Depolarisation caused by slow linewidth variation across the spot

Problem. A grating of silicon fins is illuminated by a fully polarised beam. Its linewidth w varies slowly across the measured spot, with mean w₀ and small variance σ². Show that the measured quantities N, C and S obey

1 − (N² + C² + S²) = σ² [4 (dψ/dw)² + sin²(2ψ) (dΔ/dw)²]

to leading order in σ, and evaluate the result for σ = 0.5 nm at a wavelength of 350 nm.

Premises and conventions

(a) The spot divides into patches. Within each patch w is uniform, and the patch reflects like a perfect periodic grating of that linewidth.

(b) Light from different patches adds incoherently, so Stokes vectors add. Wavelength and angle of incidence are single-valued, and linewidth is the one quantity that differs between patches.

(c) No patch mixes p and s polarisation. Its Jones matrix is diag(r_p, r_s), with both coefficients non-zero and

r_p / r_s = tan ψ · exp(iΔ), 0 < ψ < π/2.

Angles are in radians.

(d) The fraction of the incident power that falls on linewidth w is described by a distribution p(w). Angle brackets ⟨ ⟩ denote averages over p. With x = w − w₀, ⟨x⟩ = 0 and ⟨x²⟩ = σ². To define the limit of small σ, put x = σu, where u has a fixed, bounded distribution of mean 0 and variance 1.

(e) ψ, Δ and the reflectance R defined below are twice continuously differentiable in w near w₀.

The Stokes parameters of a field (E_p, E_s) are

I₀ = |E_p|² + |E_s|², I₁ = |E_p|² − |E_s|²,
I₂ = 2 Re(E_p E_s*), I₃ = −2 Im(E_p E_s*).

Step 1. Mueller matrix of one patch

Let R = (|r_p|² + |r_s|²)/2, the reflectance for unpolarised light. Since |r_p|/|r_s| = tan ψ,

|r_p|² = 2R sin²ψ, |r_s|² = 2R cos²ψ,
r_p r_s* = R sin(2ψ) exp(iΔ).

Define

N = cos 2ψ, C = sin 2ψ cos Δ, S = sin 2ψ sin Δ.

Reflection multiplies |E_p|² = (I₀ + I₁)/2 by |r_p|² and |E_s|² = (I₀ − I₁)/2 by |r_s|². The sum and difference of the products give

I₀′ = R (I₀ − N I₁), I₁′ = R (−N I₀ + I₁).

Reflection multiplies E_p E_s* = (I₂ − i I₃)/2 by R(C + iS). The real and imaginary parts give

I₂′ = R (C I₂ + S I₃), I₃′ = R (−S I₂ + C I₃).

The Mueller matrix of the patch is therefore

M = R ×
[  1  −N   0   0 ]
[ −N   1   0   0 ]
[  0   0   C   S ]
[  0   0  −S   C ]

For a single patch,

N² + C² + S² = cos²2ψ + sin²2ψ (cos²Δ + sin²Δ) = 1.

Thus the vector s = (N, C, S) lies on the unit sphere.

Step 2. What the whole spot gives

By (b), the Mueller matrix of the spot is ⟨M⟩. It has the same form as M. Dividing by its first element ⟨R⟩ gives the measured values, marked by a bar:

N̄ = ⟨RN⟩/⟨R⟩, C̄ = ⟨RC⟩/⟨R⟩, S̄ = ⟨RS⟩/⟨R⟩.

These are averages with the weight q(w) = p(w) R(w)/⟨R⟩, which is non-negative and integrates to 1. Patches that reflect more count more. Write E[ ] for an average over q, so that s̄ = E[s].

Define the depolarisation D = 1 − (N̄² + C̄² + S̄²). Its meaning follows from an incident beam with Stokes vector (1, 0, 1, 0), which is linearly polarised midway between p and s. The reflected Stokes vector is

⟨R⟩ (1, −N̄, C̄, −S̄),

whose degree of polarisation is P = √(N̄² + C̄² + S̄²). Hence D = 1 − P².

Step 3. Depolarisation is a variance

Because |s|² = 1 in every patch, E[|s|²] = 1. Therefore

D = E[|s|²] − |E[s]|² = E[|s − s̄|²].

The second equality follows by expanding the square: E[|s − s̄|²] = E[|s|²] − 2 s̄·E[s] + |s̄|², with E[s] = s̄. This relation holds for any size of linewidth variation under premises (a) to (c).

Step 4. Expansion for small σ

Let s′ = ds/dw at w₀. Taylor's theorem gives

s(w₀ + x) = s(w₀) + s′x + ρ(x), with |ρ(x)| ≤ Kx²

for some constant K. Subtracting the q-average,

s − s̄ = s′ (x − E[x]) + (ρ − E[ρ]).

By (d), x is of order σ and ρ is of order σ². In the mean square, the cross term is of order σ³ and the square of the last bracket is of order σ⁴. Thus

D = |s′|² Var_q(x) + O(σ³),

where Var_q(x) = ⟨Rx²⟩/⟨R⟩ − (⟨Rx⟩/⟨R⟩)².

It remains to show that the reflectance weight does not alter the leading term. Write R = R₀ + O(σ), where R₀ = R(w₀) > 0. Then

⟨Rx²⟩/⟨R⟩ = σ² + O(σ³).

Since ⟨x⟩ = 0, the constant part R₀ contributes nothing to ⟨Rx⟩. This leaves ⟨Rx⟩ = O(σ²), and its square contributes O(σ⁴). Hence

Var_q(x) = σ² + O(σ³), and D = σ² |s′|² + O(σ³).

Step 5. Speed of the point on the sphere

Differentiate the components of s by the chain rule:

dN/dw = −2 sin 2ψ (dψ/dw)

dC/dw = 2 cos 2ψ cos Δ (dψ/dw) − sin 2ψ sin Δ (dΔ/dw)

dS/dw = 2 cos 2ψ sin Δ (dψ/dw) + sin 2ψ cos Δ (dΔ/dw)

Equivalently,

s′ = 2 (dψ/dw) e₁ + sin 2ψ (dΔ/dw) e₂,

e₁ = (−sin 2ψ, cos 2ψ cos Δ, cos 2ψ sin Δ),
e₂ = (0, −sin Δ, cos Δ).

Both vectors have unit length, and

e₁·e₂ = cos 2ψ (−cos Δ sin Δ + sin Δ cos Δ) = 0.

The squares therefore add without a cross term:

|s′|² = 4 (dψ/dw)² + sin²(2ψ) (dΔ/dw)².

Result

Inserting this in Step 4 gives

1 − (N̄² + C̄² + S̄²) = σ² [4 (dψ/dw)² + sin²(2ψ) (dΔ/dw)²] + O(σ³).

The angle ψ and both derivatives are taken at w₀. Dropping the bars from the measured values gives the stated formula. The factor 4 arises because the polar angle on the sphere is 2ψ, while the factor sin²(2ψ) arises because a change of Δ moves s along a circle of radius sin 2ψ.

Numerical illustration

Take a model grating of silicon fins with a linewidth standard deviation σ = 0.5 nm, measured at λ = 350 nm. Its optical response at the mean linewidth is specified by assumed parameters:

ψ = 0.5 rad
dψ/dw = 0.02 rad/nm
dL/dw = 2

Here L = λΔ/(2π) is the phase difference Δ expressed as a path length, with Δ followed continuously as w changes. At fixed wavelength,

dΔ/dw = (2π/λ) (dL/dw) = 0.0359 rad/nm.

The two contributions to D are

4σ² (dψ/dw)² = 4.00 × 10⁻⁴

σ² sin²(2ψ) (dΔ/dw)² = 2.28 × 10⁻⁴

The ψ contribution is the larger. Their sum is

D = 6.28 × 10⁻⁴.

For the incident beam of Step 2, the degree of polarisation is P = √(1 − D), so the unpolarised fraction of the reflected light is

1 − P = 3.14 × 10⁻⁴.

To check the expansion, average N, C and S directly over a uniform distribution of linewidths with the same σ. Let ψ and Δ vary linearly with the slopes above, assume Δ = 2 rad at w₀, and assume a reflectance R = R₀(1 + κx) with κ = 0.05 nm⁻¹. The direct average, including the reflectance weight, gives

D = 6.28 × 10⁻⁴,

which differs from the leading-order value by 0.094 %.

The depolarisation D is plotted against the linewidth standard deviation σ, from the direct average over the uniform distribution and from the leading-order formula, with λ = 350 nm and the values of ψ, Δ, their slopes and κ given above held fixed. The two curves merge at small σ, and the direct average falls increasingly below the leading-order parabola as σ grows.

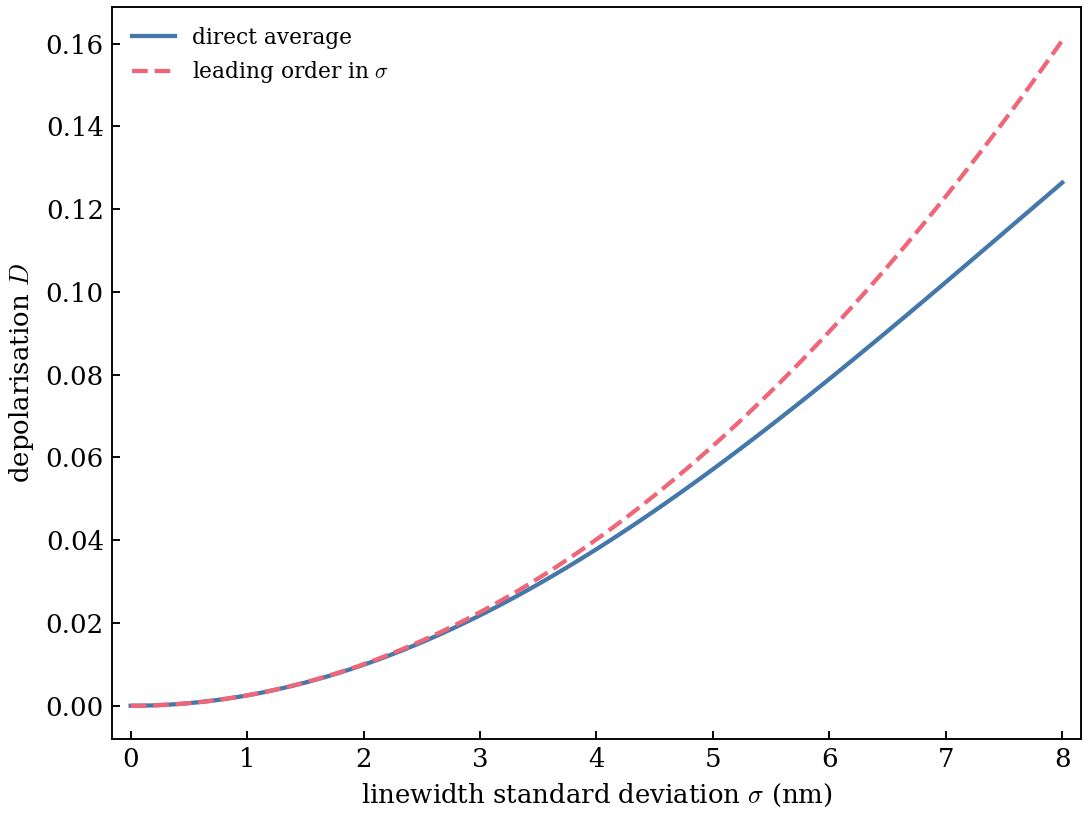

For this model grating, the linewidth spread thus produces a depolarisation D = 6.28 × 10⁻⁴. This value belongs to the assumed optical response.